# Why a 1s exciton nearly hides from polar phonons

**Student:** A Fröhlich phonon couples to charge, and an exciton is neutral. Why isn't its coupling simply zero?

**Lecturer:** Because electron and hole sit at different places. Let $m_e$ and $m_h$ be their masses, $M=m_e+m_h$, $X$ the centre of mass and $x=x_e-x_h$ the separation, all along the phonon wavevector $q>0$. Then

$$x_e=X+\frac{m_h}{M}x,\qquad x_h=X-\frac{m_e}{M}x .$$

For one phonon mode, take the electron's energy as $(C/q)e^{iqx_e}$ and the hole's as $-(C/q)e^{iqx_h}$, with $C$ independent of $q$. The factor $e^{iqX}$ changes the total wavevector from $K$ to $K+q$. The internal state must supply the rest.

**Student:** Can I see this without a hydrogen atom?

**Lecturer:** Yes, with two basis states. Let the separation take the values $x=+d$ and $x=-d$, and let the pair hop between them:

$$H=\frac{P^2}{2M}-J\sigma_x,\qquad x=d\,\sigma_z,\qquad J>0 .$$

The internal ground state is $|g\rangle=(1,1)^T/\sqrt2$, with energy $-J$. It plays the part of 1s. The excited state $|f\rangle=(1,-1)^T/\sqrt2$ is odd under $x\to-x$ and plays the part of a p state.

Since $\sigma_z^2=1$, we have $e^{ipx}=\cos pd+i\sigma_z\sin pd$, and $\langle g|\sigma_z|g\rangle=0$. So the form factor is $\langle g|e^{ipx}|g\rangle=\cos pd$. The vertex for staying in $|g\rangle$ is $(C/q)B$, with

$$B=\cos\frac{qdm_h}{M}-\cos\frac{qdm_e}{M}
=-2\sin\frac{qd}{2}\,\sin\frac{qd\Delta}{2},\qquad \Delta=\frac{m_h-m_e}{M}.$$

**Student:** Two sines. What does each one mean?

**Lecturer:** The first compares the phonon potential at two points a distance $d$ apart. The second measures the mass asymmetry. If $m_e=m_h$, it is zero at every $q$. At small $q$ both sines are linear, so

$$B\simeq-\frac{q^2d^2\Delta}{2},\qquad \frac{C}{q}B\simeq-\frac{C\,q\,d^2\Delta}{2}.$$

The $1/q$ divergence of a single charge has become a vertex linear in $q$.

**Student:** But equal masses don't put the two charges on top of each other. Where did the dipole go?

**Lecturer:** Into the other transition. The same operator between $|g\rangle$ and $|f\rangle$ gives

$$B_{fg}=i\left(\sin\frac{qdm_h}{M}+\sin\frac{qdm_e}{M}\right)=2i\sin\frac{qd}{2}\cos\frac{qd\Delta}{2}.$$

Add the squares:

$$|B|^2+|B_{fg}|^2=4\sin^2\frac{qd}{2}.$$

The sum doesn't depend on the masses. They divide it between the two final states. At equal masses all of it goes to the odd state, because exchanging the two charges then means $x\to-x$, under which the coupling changes sign.

**Student:** Fine for two sites. Why should I believe it for a 1s function?

**Lecturer:** Take $\phi(r)=e^{-r/a_B}/\sqrt{\pi a_B^3}$, with isotropic masses. After the angular integral,

$$F(p)=\frac{4}{a_B^3p}\int_0^\infty r\,e^{-2r/a_B}\sin(pr)\,dr
=\left[1+\left(\frac{pa_B}{2}\right)^2\right]^{-2}.$$

The general 1s-to-1s vertex is therefore $(C/q)B_{1s}$, where $B_{1s}=F(qm_h/M)-F(qm_e/M)$. Put $u=(qa_Bm_h/2M)^2$ and $v=(qa_Bm_e/2M)^2$. Then $v-u=-q^2a_B^2\Delta/4$, and

$$B_{1s}=-\frac{q^2a_B^2\Delta}{4}\,\frac{2+u+v}{(1+u)^2(1+v)^2}.$$

The asymmetry $\Delta$ again stands in front, so equal masses give zero at every $q$. For small $q$ the last fraction tends to 2, and the vertex approaches $-Cqa_B^2\Delta/2$.

**Student:** That is your two-site law with $d$ replaced by $a_B$. Coincidence?

**Lecturer:** No. For an even state with finite moments, $\langle e^{ipx}\rangle=1-p^2\langle x^2\rangle/2+O(p^4)$. The two-site state has $\langle x^2\rangle=d^2$. The 1s state has $\langle r^2\rangle=3a_B^2$, hence $\langle x^2\rangle=a_B^2$ by isotropy. Choosing $d=a_B$ matches the leading terms.

**Student:** Then give me numbers, say for ZnO.

**Lecturer:** For a ZnO-like model, take $m_e=$ 0.24 $m_0$, with $m_0$ the free-electron mass, from the values compiled by Karazhanov (2005). I assume an isotropic hole mass of 0.6 $m_0$ and $d=a_B=$ 2 nm. That gives $\Delta=$ 0.429. The results belong to this model.

| Quantity | $q=$ 0.2 nm⁻¹ | $q=$ 1 nm⁻¹ |
|---|---:|---:|
| Two-site $B$ | −0.0340 | −0.699 |
| Hydrogenic $B_{1s}$ | −0.0331 | −0.416 |
| Small-$q$ law $-q^2a_B^2\Delta/2$ | −0.0343 | −0.857 |

A point electron would have $B=1$. At the smaller $q$, the squared 1s vertex is 0.00110 of the point electron's. The magnitude of $B$ there lies below the small-$q$ law by 0.79 percent for two sites and by 3.5 percent for 1s.

$q$ is varied in the figure, which shows $B$, $B_{1s}$ and the small-$q$ law with $d=a_B=$ 2 nm and $\Delta=$ 0.429 held fixed. The three curves start out together, then both models fall below the law in magnitude, the 1s function sooner than the two sites.

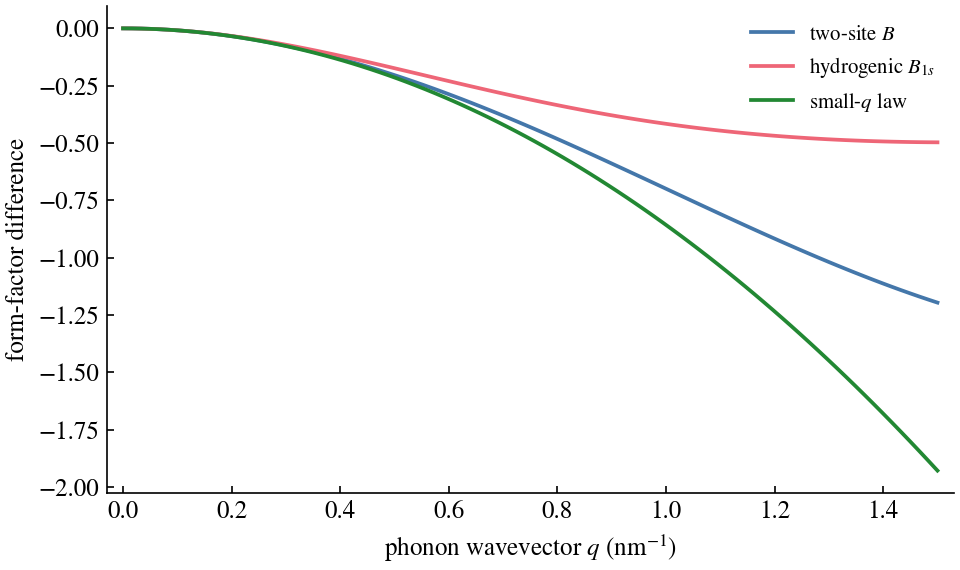

**Student:** At the larger $q$ your toy and the 1s function disagree.

**Lecturer:** They share the second moment, not the whole distribution. The two-site $B$ even vanishes at $qd=2\pi$ for any masses: the charges are then one phonon wavelength apart and feel the same potential. For 1s, the factored formula has no zero at $q>0$ unless $\Delta=0$. What the toy reproduces is the equal-mass cancellation at every $q$ and the leading small-$q$ term.

**Student:** So does an equal-mass exciton stop relaxing within its 1s band?

**Lecturer:** Its first-order Fröhlich channel within that band closes. A deformation potential is different. Let a dilation $\theta$ shift the conduction edge by $D_c\theta$ and the valence edge by $D_v\theta$. A hole's energy is minus that of the missing valence electron, so per unit dilation amplitude the exciton vertex is

$$G=D_cF_e-D_vF_h,\qquad F_e=F(qm_h/M),\quad F_h=F(qm_e/M).$$

In the two-site model, $F(p)$ is replaced by $\cos pd$.

**Student:** There is a minus sign here too. Why no cancellation?

**Lecturer:** Because the two strengths differ. As $q\to0$ both form factors tend to 1 and $G\to D_c-D_v$, the shift of the gap per unit dilation. It is nonzero whenever $D_c\ne D_v$. For equal masses, $G=(D_c-D_v)F(q/2)$, while the Fröhlich vertex is zero.

With assumed values $D_c=$ −5 eV and $D_v=$ −2 eV, the limit is −3 eV. At $q=$ 0.2 nm⁻¹, the two-site model gives −2.81 eV and the 1s function gives −2.81 eV.

**Student:** Does "finite" mean nonzero at every $q$?

**Lecturer:** No, it is a statement about $q\to0$. At $q=$ 1 nm⁻¹ the same parameters give 0.974 eV for two sites and −0.483 eV for 1s. The two-site value has changed sign, so by continuity it passed through zero on the way. Also, $G$ is per unit dilation: the full matrix element contains the phonon's dilation amplitude as a further factor.

**Student:** Then the rule is: equal and opposite charges cancel at long wavelength, and equal masses extend that cancellation to every wavelength for 1s to 1s.

**Lecturer:** Yes. And unequal deformation potentials leave the gap shift behind.